F atoms in a closed side arm: a wrong recombination coefficient and its repair

1. Premises

Atoms of mass m, dilute in an inert carrier gas, move along a tube of radius R. The state is steady, temperature T and pressure are uniform, and there is no gas-phase loss. The diffusivity is D, the plug velocity u ≥ 0, the atom density n(x). Primes denote d/dx.

Convention: a surface removes hn atoms per unit area and time, with h = γv̄/4 and v̄ = √(8k_BT/(πm)). This defines the recombination coefficient γ, taken as independent of n.

The density is taken as uniform over the cross-section (premise hR/D ≪ 1). Fick's law is used (premise: the free path, defined as ℓ = 3D/v̄, is much less than R).

A slice dx has wall area 2πR dx and volume πR² dx, so the first-order loss rate is

k = 2h/R = γv̄/(2R).   (1)

The axial flux is J = un − Dn′, and the balance J′ = −kn gives

Dn″ − un′ − kn = 0.   (2)

Exponential trial functions give n = A exp(−ax) + B exp(bx), with

a = (u/(2D))(√(1 + 4kD/u²) − 1),   b = a + u/D.   (3)

In a tube that extends to x → ∞, bounded n requires B = 0, and the density decays as exp(−ax). Since k = ua + Da², we have a < k/u: axial diffusion makes the decay length longer than the plug-flow value u/k.

A closed arm carries no flow. For u → 0, (3) and (1) give

a = b = √(k/D),   γ = 2RDa²/v̄.   (4)

Setting: F atoms, m = 19 amu, at 300 K and 0.5 Torr. The arm has R = 1 cm, its mouth at x = 0 and a flat cap at x = L = 4 cm. A model surface stands for the alumina of wall and cap, with an assumed γ = 0.001. The diffusivity at this pressure is assumed to be 300 cm²/s. All numerical results belong to this model.

Then v̄ = 578 m/s, hR/D = 0.048 and ℓ/R = 0.016. The model's profile, derived in section 5, supplies the readings below, with n₀ = n(0). The task is to recover γ from them.

x = L/4:    n/n₀ = 0.769
x = L/2:    n/n₀ = 0.614
x = 3L/4:   n/n₀ = 0.517
x = L:      n/n₀ = 0.471

2. The attempt (WRONG)

A star marks the quantities this attempt produces.

(W1) There is no flow, so n = A exp(−ax) + B exp(ax).

(W2) The density cannot grow away from the source, so B = 0.

(W3) Hence a reading at x gives a* = ln(n₀/n(x))/x. The longest baseline, x = L, gives a* = 0.188 cm⁻¹.

(W4) By (4), γ* = 2RDa*²/v̄ = 3.67 × 10⁻⁴. This answer is wrong.

3. The symptom

First sign: a single exponential must give the same γ* from every reading. Here the result drifts.

x = L/4:    γ* = 7.13 × 10⁻⁴
x = L/2:    γ* = 6.19 × 10⁻⁴
x = 3L/4:   γ* = 5.01 × 10⁻⁴
x = L:      γ* = 3.67 × 10⁻⁴

The wall is uniform, yet its coefficient seems to fall toward the cap. Equivalently, ln n against x is curved.

Second sign: the attempt loses track of atoms. Per unit cross-section, its profile admits the flux Da*n₀ at the mouth. The side wall consumes the fraction 1 − exp(−a*L), and the remainder, Da*n(L), arrives at the cap.

A cap with the same coefficient γ* removes h*n(L), where h* = Da*²R/2 by (1) and (4). That is a fraction a*R/2 of what arrives. The part of the inflow left without a sink is

(1 − a*R/2) exp(−a*L) = 43 %.

A steady state requires zero.

4. The faulty line

Line (W2). The growing term is excluded by boundedness as x → ∞, but on 0 ≤ x ≤ L both terms are bounded. Nor does a falling density force B = 0: the sum in (W1) falls throughout the arm whenever 0 < B < A exp(−2aL).

Equation (2) is of second order and needs a condition at each end. At the cap, the arriving flux equals the rate of removal:

−Dn′(L) = hₑn(L),   hₑ = γₑv̄/4,   (5)

where γₑ is the cap's coefficient. Setting B = 0 amounts to imposing hₑ = Da, which nothing in the setting supplies.

5. Mended derivation

Define the cap number β = hₑ/(Da). Write the solution of (2) for u = 0 about the cap:

n = C cosh a(L − x) + S sinh a(L − x).

Then n(L) = C and n′(L) = −aS, so (5) gives S = βC. Fixing n(0) = n₀,

n(x)/n₀ = [cosh a(L − x) + β sinh a(L − x)]/[cosh aL + β sinh aL].   (6)

In exponentials, with ρ = (1 − β)/(1 + β),

n(x)/n₀ = [exp(−ax) + ρ exp(−a(2L − x))]/[1 + ρ exp(−2aL)].   (7)

The second term is the one that (W2) discarded: a mirror image of the source, placed at x = 2L with weight ρ. A fully reflecting cap has β = 0 and ρ = 1. A cap with β > 1 has ρ < 0. The single exponential returns for β = 1, or for L → ∞ at fixed x.

Cap of the same material as the wall: hₑ = h = Da²R/2, so β = aR/2. At x = L, (6) becomes

n₀/n(L) = cosh aL + (aR/2) sinh aL.   (8)

The right side rises monotonically from 1 as a increases from zero, so a reading n(L) < n₀ fixes one root. Here a = 0.310 cm⁻¹, and (4) gives γ = 0.00100, the value put into the model.

Cap of unknown activity: by the addition theorems, any solution of n″ = a²n obeys n(x − d) + n(x + d) = 2n(x) cosh ad. Take x = d = L/2:

a = (2/L) arcosh[(n₀ + n(L))/(2n(L/2))].   (9)

This contains no β and again gives a = 0.310 cm⁻¹. The cap then follows from (6):

β = [n₀/n(L) − cosh aL]/sinh aL,   γₑ = 4Daβ/v̄.   (10)

6. Size of the error

Insert (7) into (W3):

a* = a − (1/x) ln{[1 + ρ exp(−2a(L − x))]/[1 + ρ exp(−2aL)]},
γ*/γ = (a*/a)².   (11)

For x > 0 the logarithm has the sign of ρ. The attempt therefore underestimates γ when β < 1 and overestimates it when β > 1.

The cap coefficient γₑ is varied in the figure, which shows γ*/γ from (11) for readings at L/4, L/2 and L, with the side wall fixed at γ = 0.001 and the length at L = 4 cm. The three curves cross at γ*/γ = 1 for the matched cap, γₑ = 0.00644, where β = 1. On either side the error grows as the probe moves toward the cap, and for γₑ → 0 the reading at x = L levels off at γ*/γ = 0.256.

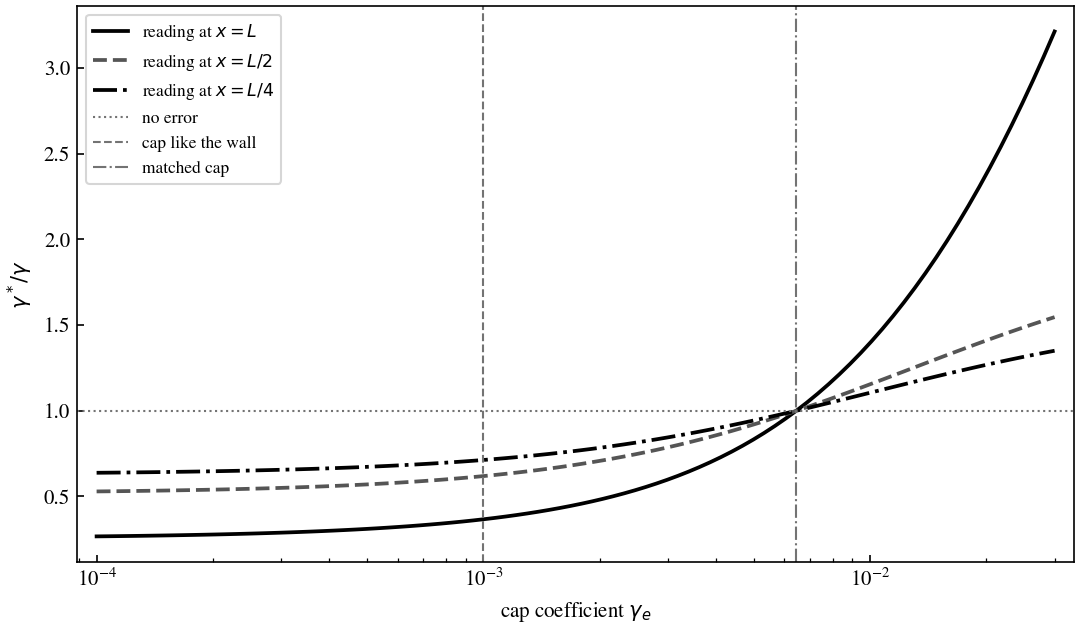

In the setting, the decay length is 1/a = 3.22 cm, so aL = 1.24, β = 0.155 and ρ = 0.731. The reading at the cap gives γ*/γ = 0.367. The wrong answer is low by 63 %, a factor of 2.7. The reading at L/2 gives a value low by 38 %.

Keep the side wall, change the cap, and read at x = L:

Reflecting cap, γₑ = 0:   β = 0,   γ*/γ = 0.256
Cap like the wall, γₑ = 0.001:   β = 0.155,   γ*/γ = 0.367
Matched cap, γₑ = 0.00644:   β = 1,   γ*/γ = 1
Active cap, assumed γₑ = 0.02:   β = 3.10,   γ*/γ = 2.38

Short-arm limit, cap like the wall: for a → 0 at fixed L and R, (8) gives ln(n₀/n(L)) ≈ a²L(L + R)/2 to leading order. Then

γ*/γ ≈ a²(L + R)²/4,   γ* ≈ γ²v̄(L + R)²/(8RD).

The attempt's result scales as γ² instead of γ, so the factor by which it errs grows without bound as the wall becomes inert.

Length needed: for ρ > 0, keep the probe at a fixed x and tolerate a relative deficit ε, so that γ*/γ = 1 − ε. By (11), the ratio inside the logarithm must equal E = exp[ax(1 − √(1 − ε))]. Solving for the length,

L = (1/(2a)) ln[ρ(exp(2ax) − E)/(E − 1)].   (12)

The deficit falls as L increases. With the probe at x = 2.0 cm and ε = 5 %, the model arm must be at least 7.61 cm long before the single exponential may be used. At L = 4 cm, γ has to be found from (8) or (9), followed by (4).